# Pump-down exponent from an exponential energy tail

## Problem

A surface is loaded with adsorbed molecules whose desorption energies $E$ are spread over a wide interval. The number of occupied sites falls exponentially with $E$. At time $t=0$ pumping begins, and a molecule that leaves the surface does not return to it.

- **(a)** Express the desorption rate per area, $q(t)$, as an integral over $E$.
- **(b)** Transform the integral to the dimensionless variable $u=t/\tau(E)$.
- **(c)** Obtain the power law for $q(t)$ and bound the error due to the ends of the energy interval.
- **(d)** Find the energy that contributes most to the desorption at time $t$, and explain the exponent.
- **(e)** Show under which conditions the pressure in a pumped chamber follows the same power law.
- **(f)** Evaluate the result for solvent vapour on an oxidized copper coupon.

## Premises and conventions

1. The energy $E$ is counted per molecule and is positive for a bound molecule. At $t=0$ the number of occupied sites per area with energies between $E$ and $E+dE$ is $g(E)\,dE$, where
$$g(E)=g_0\,e^{-E/E_0}\quad\text{for }E_1\le E\le E_2,$$
and $g(E)=0$ elsewhere. Here $E_0>0$, and $g_0$ has the dimension of 1/(area × energy).
2. Desorption is of first order, and the sites are independent. The mean residence time on a site of energy $E$ is
$$\tau(E)=\tau_0\,e^{E/kT},$$
with the same $\tau_0$ for all sites. The symbol $k$ is the Boltzmann constant.
3. There is no readsorption, and no molecule moves from one site to another.
4. The temperature $T$ is constant and is the same for surface and gas.
5. The rate $q$ is a number of molecules per area and time. The ratio of the two energy scales is written
$$a=\frac{kT}{E_0}>0 .$$

The gamma function is $\Gamma(s)=\int_0^\infty u^{s-1}e^{-u}\,du$ for $s>0$, and $\ln$ is the natural logarithm.

## Solution

### (a) The rate as an integral over energy

Let $n(E,t)\,dE$ be the number of molecules per area that still occupy sites between $E$ and $E+dE$. By premises 2 and 3 this number changes through desorption alone:
$$\frac{\partial n}{\partial t}=-\frac{n}{\tau(E)},\qquad n(E,0)=g(E).$$
At each fixed $E$ this is a linear equation with a constant coefficient. Its solution is
$$n(E,t)=g(E)\,e^{-t/\tau(E)} .$$
The rate at which molecules leave the surface is minus the time derivative of the total coverage. The energy interval is finite and the integrand is smooth in it, so the derivative may be taken under the integral:
$$q(t)=-\frac{d}{dt}\int_{E_1}^{E_2}n(E,t)\,dE=\int_{E_1}^{E_2}\frac{g(E)}{\tau(E)}\,e^{-t/\tau(E)}\,dE .$$

### (b) Change of variable

For fixed $t>0$ define
$$u=\frac{t}{\tau(E)}=\frac{t}{\tau_0}\,e^{-E/kT}.$$
This function decreases steadily with $E$, so it can be inverted. Each factor of the integrand is now expressed through $u$.

**Differential.** From $du/dE=-u/kT$ follows
$$dE=-kT\,\frac{du}{u}.$$

**Residence time.** The definition of $u$ gives $1/\tau=u/t$.

**Energy distribution.** The definition also gives $e^{-E/kT}=\tau_0u/t$. Since $E/E_0=a\,E/kT$,
$$e^{-E/E_0}=\left(e^{-E/kT}\right)^a=\left(\frac{\tau_0u}{t}\right)^a .$$

**Limits.** The energies $E_1$ and $E_2$ correspond to
$$u_1=\frac{t}{\tau(E_1)},\qquad u_2=\frac{t}{\tau(E_2)},\qquad u_2<u_1 .$$
The minus sign in $dE$ is absorbed by exchanging the limits. Therefore
$$q(t)=\int_{u_2}^{u_1}g_0\left(\frac{\tau_0u}{t}\right)^a\frac{u}{t}\,e^{-u}\,kT\,\frac{du}{u}.$$
One factor $u$ cancels, and the factors independent of $u$ move to the front:
$$q(t)=g_0\,kT\,\tau_0^{\,a}\,t^{-1-a}\int_{u_2}^{u_1}u^a e^{-u}\,du .$$
No approximation has been made up to this point. The remaining integral still depends on time through its limits.

### (c) The power law and the end corrections

If the integral extended from $0$ to $\infty$, its value would be $\Gamma(1+a)$. Define the corresponding rate
$$\boxed{\,q_\infty(t)=g_0\,kT\,\tau_0^{\,a}\,\Gamma(1+a)\,t^{-1-a}\,}$$
and write the rate for the finite interval as $q=q_\infty(1-\delta)$. The missing fraction is
$$\delta=\frac{1}{\Gamma(1+a)}\left[\int_0^{u_2}u^ae^{-u}\,du+\int_{u_1}^{\infty}u^ae^{-u}\,du\right]\ge 0 .$$

**Strongly bound end.** In the first integral $e^{-u}\le1$, hence
$$\int_0^{u_2}u^ae^{-u}\,du\le\frac{u_2^{1+a}}{1+a}.$$

**Weakly bound end.** Let $0<a\le1$. For $u\ge u_1$ the ratio $u/u_1$ is at least 1, so $(u/u_1)^a\le u/u_1$. Hence
$$\int_{u_1}^{\infty}u^ae^{-u}\,du\le u_1^{a-1}\int_{u_1}^{\infty}u\,e^{-u}\,du .$$
Integration by parts gives $\int_{u_1}^{\infty}u\,e^{-u}\,du=(1+u_1)e^{-u_1}$, and the bound becomes
$$\int_{u_1}^{\infty}u^ae^{-u}\,du\le u_1^{a}\left(1+\frac1{u_1}\right)e^{-u_1}.$$

Together, for $0<a\le1$,
$$0\le\delta\le\frac{1}{\Gamma(1+a)}\left[\frac{u_2^{1+a}}{1+a}+u_1^{a}\left(1+\frac1{u_1}\right)e^{-u_1}\right].$$
The right side tends to zero when $u_2\to0$ and $u_1\to\infty$. In terms of time, the power law is approached for
$$\tau(E_1)\ll t\ll\tau(E_2).$$
This is the meaning of a wide energy range: the weakest sites have already emptied, and the strongest have hardly begun to empty.

**Exponent.** Taking the logarithmic derivative of the boxed rate gives
$$-\frac{d\ln q_\infty}{d\ln t}=1+a=1+\frac{kT}{E_0}.$$

**Check of dimensions.** The product $g_0kT$ is a number per area. The factor $\tau_0^{\,a}t^{-1-a}=(\tau_0/t)^a/t$ is an inverse time. Their product is a number per area and time, as required.

**Check through the coverage.** Let $E_2\to\infty$ and $u_1\to\infty$. The same substitution applied to the remaining coverage gives
$$\int g(E)\,e^{-t/\tau}\,dE\;\to\;g_0kT\left(\frac{\tau_0}{t}\right)^a\int_0^\infty u^{a-1}e^{-u}\,du=g_0kT\left(\frac{\tau_0}{t}\right)^a\Gamma(a).$$
Minus the time derivative of this expression is $g_0kT\,\tau_0^{\,a}\,a\Gamma(a)\,t^{-1-a}$. Since $a\Gamma(a)=\Gamma(1+a)$, the boxed result is recovered.

### (d) The energy that dominates at time $t$

The contribution to $q$ per energy interval follows from the factors found in (b):
$$\frac{g(E)}{\tau(E)}e^{-t/\tau(E)}=g_0\,\tau_0^{\,a}\,t^{-1-a}\,u^{1+a}e^{-u}.$$
At fixed $t$ its maximum is found from
$$\frac{d}{du}\left[(1+a)\ln u-u\right]=\frac{1+a}{u}-1=0,$$
which gives $u=1+a$. The second derivative, $-(1+a)/u^2$, is negative, so this is a maximum. The corresponding energy is
$$E^*(t)=kT\ln\frac{t}{(1+a)\tau_0},$$
provided that it lies between $E_1$ and $E_2$.

The energy $E^*$ rises by $kT\ln10$ in each decade of time. The occupied density there at $t=0$ was
$$g(E^*)=g_0\left(\frac{(1+a)\tau_0}{t}\right)^a .$$
Solving for $g_0\tau_0^{\,a}t^{-a}$ and inserting this in the boxed rate gives
$$q_\infty(t)=\frac{\Gamma(1+a)}{(1+a)^a}\;\frac{kT\,g(E^*)}{t}.$$
The exponent thus has two parts. The factor $1/t$ arises because the desorbing energy moves upward as the logarithm of time. The additional factor $t^{-a}$ arises because the moving energy meets a falling density of occupied sites.

For $E_0\to\infty$ at fixed $g_0$, the density becomes constant and $a\to0$. Since $\Gamma(1)=1$, the rate becomes $q_\infty=g_0kT/t$. A finite positive $E_0$ makes the decay steeper than $1/t$.

### (e) From desorption rate to pressure

Let the surface have area $A$, let the chamber have volume $V$, and let the pump remove gas at the constant volume rate $S$. The partial pressure of the desorbing species is $p$. The gas is ideal, and this surface is its sole source after $t=0$.

The number of gas molecules is $pV/kT$. The surface adds $Aq$ molecules per time, and the pump removes $Sp/kT$. Hence
$$\frac{V}{kT}\frac{dp}{dt}=Aq-\frac{Sp}{kT}.$$
Multiplication by $kT/S$ gives
$$\theta\frac{dp}{dt}+p=\frac{AkT}{S}\,q(t),\qquad\theta=\frac VS .$$
Define the power-law pressure
$$P(t)=\frac{AkT}{S}\,q_\infty(t),$$
so that the right side of the balance is $P(1-\delta)$. Two comparison functions show how closely $p$ follows $P$.

**Upper bound.** Choose a time $t_s>(2+a)\theta$ and set
$$h(t)=P(t)\left(1+\frac{\kappa\theta}{t}\right),\qquad\kappa=\frac{1+a}{1-(2+a)\theta/t_s}.$$
Because $P\propto t^{-1-a}$, differentiation gives
$$\theta h'+h=P\left\{1+\frac{\theta}{t}\left[\kappa\left(1-\frac{(2+a)\theta}{t}\right)-(1+a)\right]\right\}.$$
For $t\ge t_s$ the square bracket is not negative, by the choice of $\kappa$. Hence $\theta h'+h\ge P\ge P(1-\delta)$. Subtracting this from the pressure balance yields
$$\theta(p-h)'+(p-h)\le0 .$$
After multiplication by $e^{t/\theta}/\theta$, the left side is the derivative of $e^{t/\theta}(p-h)$. This product therefore does not increase, and
$$p(t)\le h(t)+\left[p(t_s)-h(t_s)\right]e^{-(t-t_s)/\theta}.$$

**Lower bound.** Let $\delta_m<1$ be an upper bound of $\delta$ between $t_s$ and $t$, and set $l=(1-\delta_m)P$. Since $P'<0$,
$$\theta l'+l\le(1-\delta_m)P\le(1-\delta)P .$$
The same argument with the inequality reversed gives
$$p(t)\ge(1-\delta_m)P(t)+\left[p(t_s)-l(t_s)\right]e^{-(t-t_s)/\theta}.$$

When $\theta/t$, $\delta_m$ and the decaying terms relative to $P$ are all small, both bounds approach $P(t)$. Under these conditions
$$p(t)\simeq\frac{A\,g_0\,(kT)^2}{S}\,\tau_0^{\,a}\,\Gamma(1+a)\,t^{-1-a}.$$
The pressure has the same pump-down exponent, $1+kT/E_0$, as the desorption rate.

### (f) Illustration: solvent vapour on oxidized copper

The coupon is treated as a model system satisfying premises 1 to 5. Its area is 2 cm², and its temperature is 295 K. The chamber has a volume of 0.1 m³ and a pumping speed of 0.2 m³/s for the solvent. The solvent pressure at $t=0$ is 1 Pa.

The adsorption parameters are assumed:

| Assumed quantity | Value |
|---|---|
| Time prefactor $\tau_0$ | 10⁻¹³ s |
| Energy scale $E_0$ | 0.1 eV |
| Lower energy $E_1$ | 0.6 eV |
| Upper energy $E_2$ | 1.2 eV |
| Initial coverage $N_0$ | 5 × 10¹⁴ cm⁻² |

**Exponent.** The thermal energy is $kT=$ 0.02542 eV. Therefore $a=$ 0.2542, and the pump-down exponent is $1+a=$ 1.254.

**Prefactor.** The coverage fixes $g_0$ through
$$N_0=\int_{E_1}^{E_2}g_0e^{-E/E_0}\,dE=g_0E_0\left(e^{-E_1/E_0}-e^{-E_2/E_0}\right).$$
This gives $g_0=$ 2.02 × 10¹⁸ cm⁻² eV⁻¹. It is the coefficient of the exponential extrapolated to $E=0$, not the density at $E_1$.

**Time window.** The residence times at the two ends are $\tau(E_1)=$ 0.00178 s and $\tau(E_2)=$ 3.17 × 10⁷ s. The evaluation times 100 s and 1000 s lie between them.

The desorption rate $q(t)$ for the finite energy interval is plotted against time together with the power law $q_\infty(t)$, at $T=$ 295 K and with the adsorption parameters of the table. Well between the two residence times the curves coincide. Before $\tau(E_1)$ the rate levels off below the power law, and after $\tau(E_2)$ it drops away from it steeply.

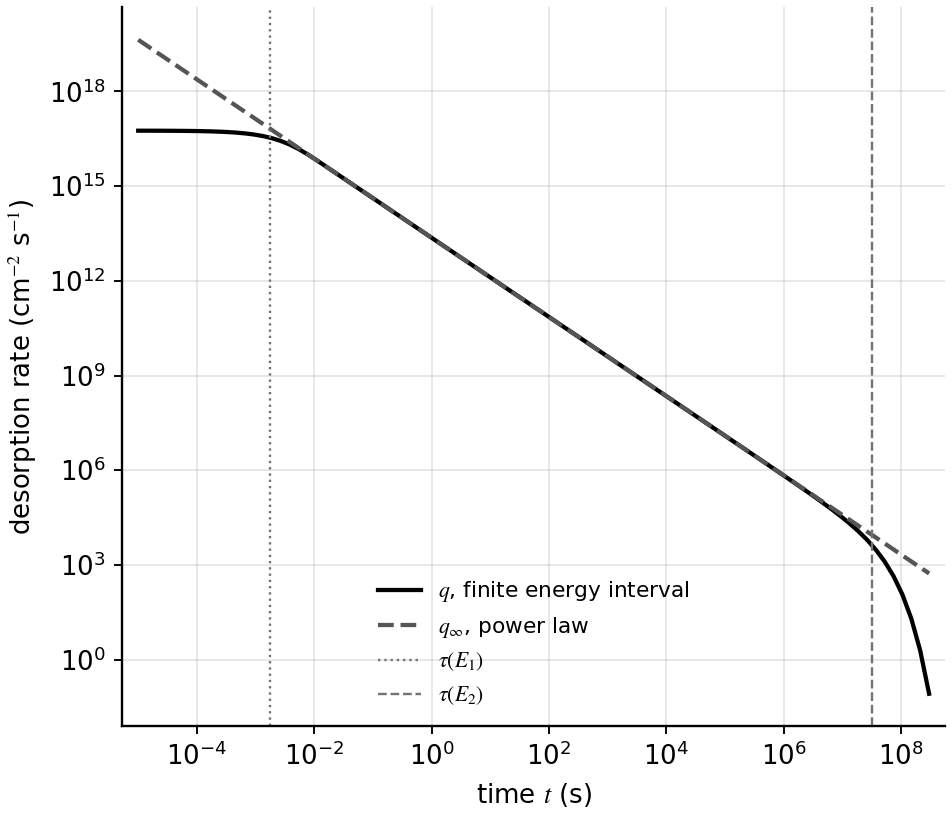

**Rates and pressures.** With $\Gamma(1+a)=$ 0.9055, the formulas for $E^*$, $q_\infty$ and $P$ give:

| $t$ (s) | $E^*$ (eV) | $q_\infty$ (cm⁻² s⁻¹) | $P$ (Pa) |
|---|---|---|---|
| 100 | 0.872 | 7.16 × 10¹⁰ | 2.92 × 10⁻⁹ |
| 1000 | 0.931 | 3.99 × 10⁹ | 1.62 × 10⁻¹⁰ |

Both values of $E^*$ lie inside the assumed energy interval.

**Error from the energy limits.** Take $t_s=$ 10 s. As time increases, the missing part at the strongly bound end grows and the part at the weakly bound end shrinks. The first bound from (c) is therefore evaluated at the later table time and the second at $t_s$. Their sum gives $\delta_m=$ 2.0 × 10⁻⁶ for the whole interval.

**Error from gas storage.** The chamber time is $\theta=$ 0.500 s, which satisfies $t_s>(2+a)\theta$. The factor in the upper bound is $\kappa=$ 1.41. The term $\kappa\theta/t$ is 0.71 percent at the first table time and 0.071 percent at the second.

**Error from the initial gas.** The gas at $t_s$ cannot contain more molecules than the initial gas and the initial adsorbed load together. Hence $p(t_s)\le p(0)+AN_0kT/V$. Relative to $P$ at the first table time, the decaying term of the upper bound is at most 2.3 × 10⁻⁷⁰. The decaying term of the lower bound is at least $-P(t_s)e^{-(t-t_s)/\theta}$, and its magnitude is smaller still because $P(t_s)<p(0)$. Relative to $P$, both terms decrease further with time, since $t^{1+a}e^{-t/\theta}$ decreases for $t>(1+a)\theta$.

**Reading the exponent backwards.** The two tabulated pressures have the ratio 17.96. The slope between them is
$$\frac{\ln[P(t_1)/P(t_2)]}{\ln(t_2/t_1)}=1+a,$$
where $t_1$ and $t_2$ are the two table times. Its value is 1.254. The relation $E_0=kT/(\text{slope}-1)$ returns 0.100 eV, the assumed energy scale.

**Answer.** For this model coupon the solvent pressure falls as $t^{-n}$ with $n=1+kT/E_0=$ 1.254, and the power-law pressure at 100 s is 2.92 × 10⁻⁹ Pa.